## Stress threshold for a faulted partial half-loop in tensile Si on relaxed Si$_{1-x}$Ge$_x$

### Problem

A coherent (001) silicon layer of thickness $h=$ 50 nm lies on a relaxed Si$_{1-x}$Ge$_x$ buffer with $x=$ 0.1. A leading Shockley partial enters from the free surface as a semicircular half-loop on a {111} plane. No trailing partial follows, so the area swept by the loop contains an intrinsic stacking fault.

1. Find the biaxial stress in the layer.
2. Determine which partial leads in tension and which leads in compression, and find the resolved-stress factor of each.
3. Derive the threshold stress, and express it as a threshold Ge fraction of the buffer.
4. Find the critical radius and the energy barrier at the given composition, and compare the barrier with $k_BT$ at $T=$ 900 K.
5. Decide whether the critical half-loop fits into the layer. If it does not, find the Ge fraction at which it would just fit.

**Data.**

| Quantity | Value | Origin |
|---|---|---|
| $C_{11}$ of Si | 165.64 GPa | compiled value, Oses 2018 |
| $C_{12}$ of Si | 63.94 GPa | compiled value, Oses 2018 |
| $C_{44}$ of Si | 79.51 GPa | compiled value, Oses 2018 |
| lattice parameter $a$ of the layer | 0.543 nm | assumed |
| misfit strain per unit Ge fraction, $\kappa$ | 0.042 | assumed |
| intrinsic fault energy $g_f$ | 0.07 J/m² | assumed |
| cutoff parameter $\alpha$ of the line energy | 4 | assumed |

**Premises and conventions.** Tensile stress and strain are positive. The misfit strain is linear in $x$. The layer stress is uniform and does not change while the loop grows. Layer and buffer have the same elastic constants, and all parameters are independent of temperature. The stress follows from cubic elasticity. The dislocation line energy follows from isotropic elasticity with Voigt-averaged constants. Because several parameters are assumed, the thresholds and radii below belong to this model layer.

### Solution

#### 1. Biaxial stress

The in-plane strain of the coherent layer is

$$\varepsilon=\kappa x ,$$

which gives 0.420 %. The free surface requires $\sigma_{zz}=0$, that is,

$$C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0,\qquad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\varepsilon .$$

The in-plane stress is therefore

$$s=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The biaxial modulus is $M=$ 180 GPa, and the stress is $s=$ 0.757 GPa.

#### 2. The leading partial and its resolved stress

Take the slip plane with unit normal $\mathbf n=[111]/\sqrt3$. Let $\mathbf d$ be the displacement of the crystal on the side toward which $\mathbf n$ points, relative to the crystal on the other side. The stress then does the work $\mathbf d\cdot\boldsymbol\sigma\cdot\mathbf n$ per unit slipped area.

The sense of $\mathbf d$ is fixed by the stacking. Label the three positions of the (111) double layers A, B and C. The lattice vector $\frac a2[110]$ leads from an A layer to the B layer above it. Its component along $\mathbf n$ is $\frac a3[111]$, so the in-plane offset from A to B is

$$\frac a2[110]-\frac a3[111]=\frac a6[11\bar2].$$

A second offset of this kind leads from B to C. Slip on the glide set between the double layers, with the upper crystal displaced by $\frac a6[11\bar2]$, thus moves a B layer to a C position above A. This makes an intrinsic fault. The displacements $\frac a6[1\bar21]$ and $\frac a6[\bar211]$ differ from the first by lattice vectors and make the same fault. The opposite displacements would put B above A in an A position, which is not the intrinsic fault considered here. The leading displacement is therefore one of

$$\frac a6[11\bar2],\qquad \frac a6[1\bar21],\qquad \frac a6[\bar211],$$

each of length $b_p=a/\sqrt6$, or 0.222 nm.

For biaxial stress, $\boldsymbol\sigma=s(\mathbf 1-\hat{\mathbf z}\hat{\mathbf z})$. Since $\mathbf d\cdot\mathbf n=0$,

$$\mathbf d\cdot\boldsymbol\sigma\cdot\mathbf n=-s\,d_z n_z .$$

For the three displacements this gives

$$\frac{\mathbf d\cdot\boldsymbol\sigma\cdot\mathbf n}{b_p}=
\begin{cases}
+\dfrac{\sqrt2}{3}\,s, & \mathbf d=\dfrac a6[11\bar2],\\
-\dfrac{\sqrt2}{6}\,s, & \mathbf d=\dfrac a6[1\bar21]\ \text{or}\ \dfrac a6[\bar211].
\end{cases}$$

The character is named for a line along $[1\bar10]$, the direction in which the slip plane meets the (001) interface. The vector $[11\bar2]$ is perpendicular to this line and belongs to the 90° partial. The other two vectors make an angle with the line whose cosine has magnitude $\sqrt3/2$, so they belong to 30° partials.

In tension, $s>0$, and the 90° partial is the one that gains work. In compression, $s<0$, and the 30° partials gain work. With $S$ defined as the ratio of the driving shear stress $\tau_p$ to $|s|$,

$$S_{90}=\frac{\sqrt2}{3},\qquad S_{30}=\frac{\sqrt2}{6},$$

or 0.471 for the 90° partial leading in tension and 0.236 for the 30° partial leading in compression.

#### 3. Energy of the half-loop and the threshold

**Line energy.** A straight dislocation segment whose line makes an angle $\varphi$ with its Burgers vector has the isotropic energy per length

$$\frac{\mu b_p^2}{4\pi}\left(\cos^2\varphi+\frac{\sin^2\varphi}{1-\nu}\right)\ln\frac{\alpha R}{b_p},$$

where the outer cutoff is taken proportional to the loop radius $R$. Along a semicircle $\varphi$ runs through an interval of length $\pi$, whatever the direction of the Burgers vector in the plane. The mean of $\cos^2\varphi$ and that of $\sin^2\varphi$ are then both $1/2$. Multiplication by the arc length $\pi R$ gives

$$W_{\rm line}=AR\ln\frac{\alpha R}{b_p},\qquad A=\frac{\mu b_p^2(2-\nu)}{8(1-\nu)} .$$

A surface step along the diameter, with energy $\lambda$ per length, adds $2R\lambda$. This replaces $\alpha$ by $\alpha e^{2\lambda/A}$ and leaves the form of $W_{\rm line}$ unchanged. The assumed $\alpha$ includes this contribution.

The Voigt averages are

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad K=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3K-2\mu}{6K+2\mu}.$$

They give $\mu=$ 68.0 GPa, $\nu=$ 0.218 and $A=$ 9.52 × 10⁻¹⁰ J/m.

**Total energy.** The loop encloses the area $\pi R^2/2$. Each unit of this area costs $g_f$ and releases $\tau_pb_p=S|s|b_p$. Hence

$$W(R)=AR\ln\frac{\alpha R}{b_p}-\frac{\pi R^2}{2}G,\qquad G=S|s|b_p-g_f .$$

The fault energy acts as a back-stress $g_f/b_p$ on the partial. The derivative is

$$\frac{dW}{dR}=A\left(\ln\frac{\alpha R}{b_p}+1\right)-\pi RG .$$

Consider radii $R>b_p/\alpha$, for which the logarithm is positive. If $G\le0$, the derivative is positive throughout this range: the energy rises with $R$, and there is no critical radius. If $G>0$, a critical radius $R_c$ satisfies

$$R_c=\frac{A}{\pi G}\left(\ln\frac{\alpha R_c}{b_p}+1\right).$$

For $\alpha A/(\pi Gb_p)>1$ the derivative is positive at $R=b_p/\alpha$. It is a concave function of $R$ and tends to $-\infty$, so it crosses zero once in the range. The crossing is the maximum of $W$.

Since the logarithm is positive, $R_c>A/(\pi G)$. The critical radius therefore diverges as $G\to0^+$. The threshold stress is

$$\boxed{|s|_{\rm th}=\frac{g_f}{S\,b_p}}$$

The same result follows when the critical condition is solved for the stress that makes a chosen radius $R$ critical:

$$|s|(R)=\frac{1}{Sb_p}\left[g_f+\frac{A}{\pi R}\left(\ln\frac{\alpha R}{b_p}+1\right)\right].$$

The second term in the bracket tends to zero as $R\to\infty$, leaving $g_f/(Sb_p)$. The line energy sets the radius above the threshold, but it does not enter the threshold itself.

**Numbers.** For the tensile layer $S=S_{90}$, and

$$s_{\rm th}=\frac{g_f}{S_{90}b_p}$$

is 0.670 GPa. The corresponding Ge fraction, $x_{\rm th}=s_{\rm th}/(M\kappa)$, is 0.0885. The layer stress of 0.757 GPa exceeds the threshold by 13.0 %.

Under compression of the same magnitude the 30° partial would lead. Its threshold is twice as large, 1.34 GPa, because $S_{30}=S_{90}/2$. The stress magnitude of this problem lies below that value, so a faulted half-loop in the compressed counterpart would have no critical radius.

#### 4. Critical radius and barrier

The stress releases $S_{90}sb_p=$ 0.0791 J/m², of which the fault consumes 0.07 J/m². The remaining drive is $G=$ 0.00910 J/m².

Define the length $R_0=A/(\pi G)$ and the ratio $v=R_c/R_0$. The critical condition becomes

$$v=1+\ln\left(\frac{\alpha R_0}{b_p}v\right),\qquad v>1 .$$

With $R_0=$ 33.3 nm, the numerical root is $v=$ 9.67, and

$$R_c=vR_0$$

is 322 nm.

For the barrier, write $L=\ln(\alpha R_c/b_p)$ and insert $\pi R_cG=A(L+1)$ into $W(R_c)$:

$$W^*=AR_cL-\frac{AR_c}{2}(L+1)=\frac{AR_c}{2}(L-1).$$

This gives $W^*=$ 7340 eV. At 900 K the ratio $W^*/(k_BT)$ is 9.47 × 10⁴. The layer is above the threshold, but the barrier to forming the critical loop from a perfect surface is still this many times $k_BT$.

**Sensitivity near the threshold.** Let $\delta=s/s_{\rm th}-1$, so that $G=g_f\delta$. At fixed $g_f$,

$$\frac{d\ln G}{d\ln s}=\frac{1+\delta}{\delta}.$$

The critical condition $G=(A/\pi R_c)(L+1)$ gives

$$\frac{d\ln G}{d\ln R_c}=\frac1{L+1}-1=-\frac{L}{L+1}.$$

The quotient of the two derivatives is

$$\frac{d\ln R_c}{d\ln s}=-\frac{1+\delta}{\delta}\,\frac{L+1}{L},$$

with the value −9.70 here. A small fractional increase of the stress reduces the critical radius by this multiple of the fraction. The factor $1/\delta$ comes from the subtraction of two energies, $S_{90}sb_p$ and $g_f$, that become equal at the threshold.

The assumed fault energy matters for the same reason. At fixed stress the drive vanishes when $g_f$ equals $S_{90}sb_p$, the released energy of 0.0791 J/m² found above. A model with a larger fault energy than this would put the layer below the threshold.

#### 5. Does the critical half-loop fit into the layer?

The angle $\theta$ between (111) and (001) satisfies $\cos\theta=1/\sqrt3$, so $\sin\theta=\sqrt{2/3}$. The lowest point of a half-loop centred at the surface lies at the depth

$$z=R\sin\theta=\sqrt{\frac23}\,R .$$

For $R=R_c$ the depth is 263 nm, which exceeds the layer thickness of 50 nm. The critical half-loop does not fit. The largest complete half-loop inside the layer has the radius

$$R_h=\sqrt{\frac32}\,h,$$

or 61.2 nm. This is smaller than $R_c$, where $dW/dR>0$, so even this loop lowers its energy by shrinking.

For the critical loop just to touch the interface, $R_c$ must equal $R_h$. The expression for $|s|(R)$ gives

$$s_h=\frac{1}{S_{90}b_p}\left[g_f+\frac{A}{\pi R_h}\left(\ln\frac{\alpha R_h}{b_p}+1\right)\right],$$

or 1.05 GPa. The required Ge fraction is $x_h=s_h/(M\kappa)=$ 0.139.

A larger stress makes the critical loop smaller. To see this, set $u=\alpha R/b_p$ and differentiate the part of $|s|(R)$ that depends on radius:

$$\frac{d}{du}\frac{\ln u+1}{u}=-\frac{\ln u}{u^2}<0\qquad(u>1).$$

The critical half-loop therefore fits for $x\ge x_h$, within the range where the maximum of $W$ exists. The following table applies the same formulas to four buffer compositions.

| $x$ | $s$ (GPa) | $G$ (J/m²) | $R_c$ (nm) | depth of critical loop (nm) |
|---|---|---|---|---|
| 0.09 | 0.681 | 0.00119 | 3040 | 2480 |
| 0.1 | 0.757 | 0.00910 | 322 | 263 |
| 0.12 | 0.908 | 0.0249 | 104 | 84.8 |
| 0.15 | 1.14 | 0.0486 | 48.4 | 39.5 |

Of these four compositions, the last gives a critical half-loop that fits into the layer.

The Ge fraction $x_h$ at which the critical half-loop just fits is compared with the threshold fraction $x_{\rm th}$ over a range of layer thicknesses $h$, with $g_f=$ 0.07 J/m² and $\alpha=$ 4 held fixed. The threshold does not depend on $h$, whereas $x_h$ falls toward it as the layer becomes thicker. The given layer, at $x=$ 0.1 and $h=$ 50 nm, lies between the two; at this composition the critical half-loop would fit only from a thickness of 263 nm.

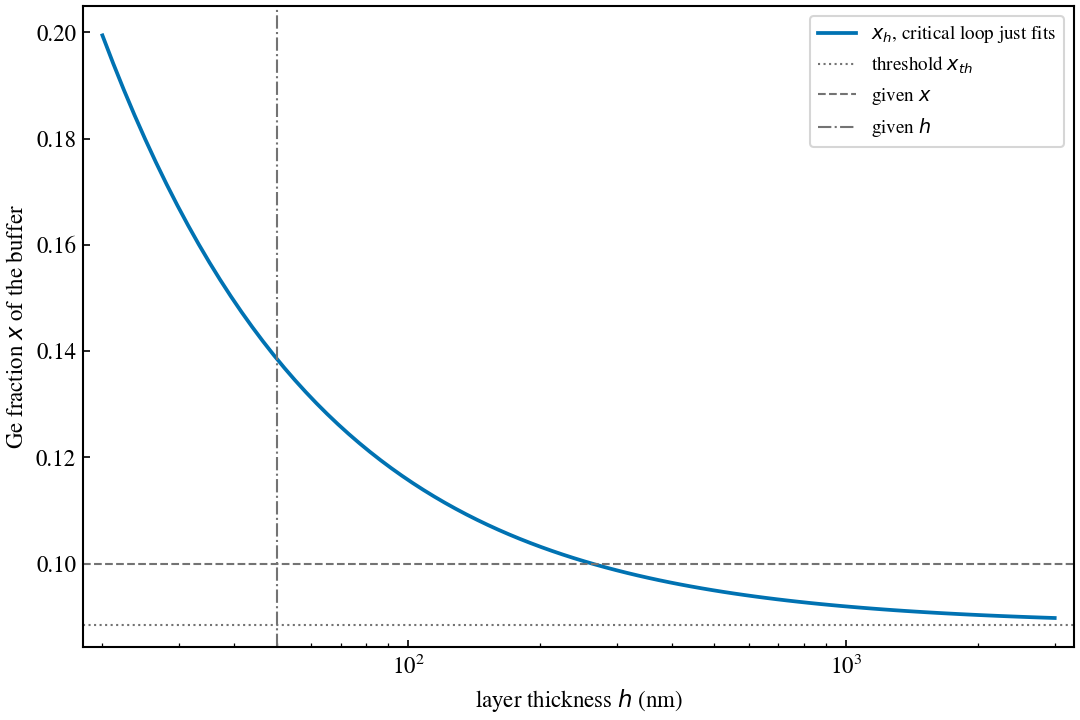

Fitting is a geometric condition and does not remove the barrier. At $x=x_h$ the barrier follows from the same formula with $R_c=R_h$:

$$W_h^*=\frac{AR_h}{2}\left(\ln\frac{\alpha R_h}{b_p}-1\right),$$

which is 1090 eV.

### Result

The tensile model layer has a stress of 0.757 GPa, above the threshold of 0.670 GPa for the leading 90° partial. The net drive is positive, and the critical radius is finite at 322 nm. Three conditions must be kept apart: $x>x_{\rm th}=$ 0.0885 makes the net drive positive, $x\ge x_h=$ 0.139 lets the critical half-loop fit into the 50 nm layer, and the barrier $W^*$ governs its thermal formation.